# Appendix A. Stability margins of a furnace-zone PI loop inferred from step and oscillation data

## A.1 Model and data

One heating zone of a vertical furnace is described by the deviations of its temperature and heater power from a steady operating point. The model is linear and time-invariant, the heater does not saturate, and the zone is uncoupled from its neighbours. The controller acts in continuous time with negative feedback. The transfer function from power to measured temperature is

$$G(s)=\frac{K e^{-\theta s}}{\tau s+1}, \tag{1}$$

with unknown positive gain $K$, lag $\tau$ and dead time $\theta$. The problem is to infer these parameters, to tune a proportional–integral (PI) controller from them, and to find its stability margins with their uncertainties. Angles are in radians unless degrees are marked.

Two experiments supply the data. In the first, with the loop open, a power step $\Delta Q$ of 200 W produces a final temperature rise $\Delta T$. In the second, the gain of a purely proportional controller is raised to the ultimate gain $K_u$, at which the loop first oscillates with constant amplitude and period $P_u$. The values below were made for this exercise and are rounded as readings are. Their errors are taken as independent with zero mean, and $\Delta Q$ is taken as free of error.

| Datum | Value | Standard uncertainty | Relative uncertainty |
|---|---|---|---|
| $\Delta T$ | 8.0 K | 0.4 K | $\sigma_k$ = 5.0 % |
| $K_u$ | 610 W/K | 20 W/K | $\sigma_u$ = 3.3 % |
| $P_u$ | 78 s | 2 s | $\sigma_p$ = 2.6 % |

## A.2 Inversion

The final-value theorem gives $K=\Delta T/\Delta Q$. The zone is stable, and both the modulus and the phase of $G(i\omega)$ decrease monotonically with frequency. By the Nyquist criterion the proportional loop therefore first loses stability where the phase is $-\pi$ and $K_uG(i\omega_u)=-1$, with $\omega_u=2\pi/P_u$. The modulus and phase of this condition are

$$KK_u=\sqrt{1+\omega_u^2\tau^2},\qquad \omega_u\theta+\arctan(\omega_u\tau)=\pi. \tag{2}$$

Define $g=KK_u$, $x=\sqrt{g^2-1}$ and $\psi=\pi-\arctan x$. For $g>1$, Eq. (2) has the unique positive solution

$$\tau=\frac{P_u\,x}{2\pi},\qquad \theta=\frac{P_u\,\psi}{2\pi}. \tag{3}$$

The data give $g$ = 24.4, and hence $K$ = 0.040 K/W, $\tau$ = 303 s and $\theta$ = 20.0 s.

## A.3 Tuning and nominal margins

Internal-model tuning prescribes the closed-loop response $e^{-\theta s}/(\lambda s+1)$, with a chosen time constant $\lambda>0$. The controller that produces it is $(\tau s+1)/[K(\lambda s+1-e^{-\theta s})]$. Replacing the exponential in this controller by $1-\theta s$ gives the PI setting

$$C(s)=K_c\left(1+\frac{1}{T_is}\right),\qquad K_c=\frac{\tau}{K\Lambda},\qquad T_i=\tau,\qquad \Lambda=\lambda+\theta. \tag{4}$$

The dead time of the zone itself is kept in full. When the zone has the parameters used in Eq. (4), the controller zero cancels the lag, and the loop transfer function $L=CG$ becomes

$$L(s)=\frac{e^{-\theta s}}{\Lambda s},\qquad |L(i\omega)|=\frac{1}{\Lambda\omega},\qquad \arg L(i\omega)=-\frac{\pi}{2}-\omega\theta. \tag{5}$$

The phase reaches $-\pi$ at $\omega_p=\pi/(2\theta)$, and the modulus equals one at $\omega_c=1/\Lambda$. The gain margin $A_m=1/|L(i\omega_p)|$ and the phase margin $\varphi_m=\pi+\arg L(i\omega_c)$ are thus

$$A_m=\frac{\pi(\lambda+\theta)}{2\theta},\qquad \varphi_m=\frac{\pi}{2}-\frac{\theta}{\lambda+\theta}. \tag{6}$$

Since $L$ has no pole in the right half-plane and its modulus and phase decrease monotonically, the Nyquist criterion gives stability when $K_c$ is multiplied by any positive factor below $A_m$. For $\lambda>0$ one has $A_m>\pi/2$, so the nominal loop is stable. The two margins are linked by $\varphi_m=(\pi/2)(1-1/A_m)$.

With the choice $\lambda$ = 30 s, the setting is $K_c$ = 151 W/K and $T_i$ = 303 s. The nominal margins are $A_m$ = 3.93 and $\varphi_m$ = 67.1°.

## A.4 Errors in the parameters

Let $\delta$ denote the true value minus the reported or inferred one, and work to first order in

$$k=\delta\ln\Delta T=\delta\ln K,\qquad u=\delta\ln K_u,\qquad p=\delta\ln P_u.$$

Then $\delta\ln g=k+u$. From $x^2=g^2-1$ follow $\delta x=(g^2/x)\,\delta\ln g$ and $\delta\psi=-\delta x/(1+x^2)=-\delta\ln g/x$. Equation (3) yields

$$\delta\ln\tau=p+a(k+u),\qquad \delta\ln\theta=p-b(k+u), \tag{7}$$

where $a=g^2/(g^2-1)$ = 1.002 and $b=1/(x\psi)$ = 0.0254. The variances of independent errors add:

$$\left(\frac{\sigma_\tau}{\tau}\right)^2=\sigma_p^2+a^2(\sigma_k^2+\sigma_u^2),\qquad \left(\frac{\sigma_\theta}{\theta}\right)^2=\sigma_p^2+b^2(\sigma_k^2+\sigma_u^2). \tag{8}$$

The standard uncertainties are 0.002 K/W for $K$, 20 s for $\tau$ and 0.5 s for $\theta$. The period reading supplies 99.6 % of the variance of the dead time. Because $k$ enters both $K$ and $\tau$, their errors are correlated, with coefficient $a\sigma_k/(\sigma_\tau/\tau)$ = 0.77.

## A.5 Errors in the margins

The controller stays at the setting computed from the reported data, while the true zone differs from the inferred one. The cancellation behind Eq. (6) is then lost, so the variation must be taken in the full product $CG$. At fixed frequency, with $y=\omega\tau$, Eq. (1) gives

$$\delta\ln|L|=k-\frac{y^2}{1+y^2}\,\delta\ln\tau,\qquad \delta\arg L=-\frac{y}{1+y^2}\,\delta\ln\tau-\omega\theta\,\delta\ln\theta. \tag{9}$$

By Eq. (5), a shift of frequency adds $-\delta\ln\omega$ to the first expression and $-\omega\theta\,\delta\ln\omega$ to the second. Put $y_p=\pi\tau/(2\theta)$, $y_c=\tau/\Lambda$ and $r=\theta/\Lambda$. Holding the phase at $-\pi$ for one crossover and the modulus at one for the other gives

$$\delta\ln\omega_p=-\delta\ln\theta-\frac{2}{\pi}\frac{y_p}{1+y_p^2}\,\delta\ln\tau,\qquad \delta\ln\omega_c=k-\frac{y_c^2}{1+y_c^2}\,\delta\ln\tau.$$

Evaluating the modulus at the shifted $\omega_p$ and the phase at the shifted $\omega_c$ leads to

$$\delta\ln A_m=-k-\delta\ln\theta+\alpha\,\delta\ln\tau,\qquad \delta\varphi_m=-r(k+\delta\ln\theta)+\beta\,\delta\ln\tau, \tag{10}$$

with

$$\alpha=\frac{y_p^2-2y_p/\pi}{1+y_p^2},\qquad \beta=\frac{ry_c^2-y_c}{1+y_c^2}.$$

Here $\alpha$ = 0.971 and $\beta$ = 0.229. Substituting Eq. (7) expresses both margins in the independent data errors:

$$\begin{aligned}\delta\ln A_m&=(\alpha a+b-1)\,k+(\alpha a+b)\,u+(\alpha-1)\,p,\\ \delta\varphi_m&=(\beta a+rb-r)\,k+(\beta a+rb)\,u+(\beta-r)\,p.\end{aligned} \tag{11}$$

| Error | Coefficient in $\delta\ln A_m$ | Coefficient in $\delta\varphi_m$ (rad) | Share of the variance of $\varphi_m$ |
|---|---|---|---|
| $k$ | -0.0014 | -0.161 | 44.5 % |
| $u$ | 0.9986 | 0.239 | 42.3 % |
| $p$ | -0.0285 | -0.171 | 13.3 % |

Multiplying each coefficient by the relative uncertainty of its datum and adding in quadrature gives

$A_m$ = 3.93 ± 0.13 and $\varphi_m$ = (67.1 ± 0.7)°.

The step reading has the largest relative uncertainty of the three, yet it nearly drops out of the gain margin. Its direct effect through $K$ is offset by its effects through $\tau$ and $\theta$, and the ultimate gain supplies 99.95 % of the variance of $A_m$. Treating the errors of $K$, $\tau$ and $\theta$ in Eq. (10) as independent would discard this cancellation and give a relative uncertainty of 8.5 % in place of 3.3 %. For the phase margin, each datum supplies more than a tenth of the variance.

The plot below shows the gain margin, computed from the full product $CG$ without linearisation, when one datum at a time is in error and the controller stays at $K_c$ = 151 W/K and $T_i$ = 303 s. The margin grows almost in proportion to the true $K_u$, whereas errors of the same size in $\Delta T$ or $P_u$ leave it close to the nominal value of 3.93.

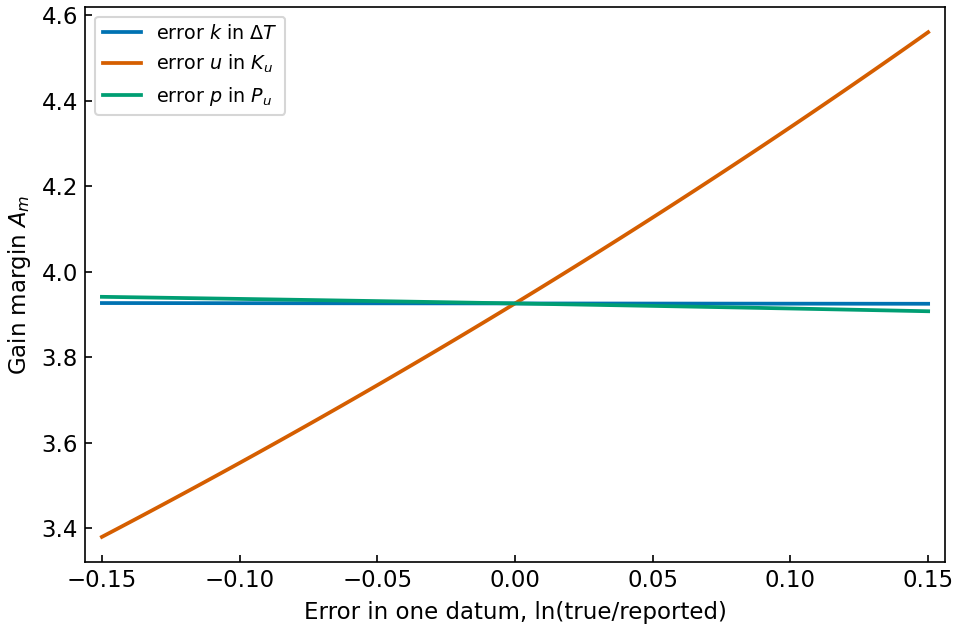

The linearisation can be checked by raising $K_u$ by one standard uncertainty, repeating the inversion, and solving the crossover conditions of $CG$ numerically with the controller unchanged. The gain margin rises by 0.129 and the phase margin by 0.43°. Equation (11) predicts 0.129 and 0.45°.

## A.6 Comparison with the generating model

The data were generated from a model zone with the assumed parameters $K$ = 0.04 K/W, $\tau$ = 300 s and $\theta$ = 20 s. For these, Eq. (2) gives $K_u$ = 605.1 W/K and $P_u$ = 77.95 s before rounding. Each inferred parameter lies within one standard uncertainty of its generating value. Applied to this model zone, the controller of Section A.3 has a gain margin of 3.89 and a phase margin of 67.0°, each within one standard uncertainty of the margin inferred from the data.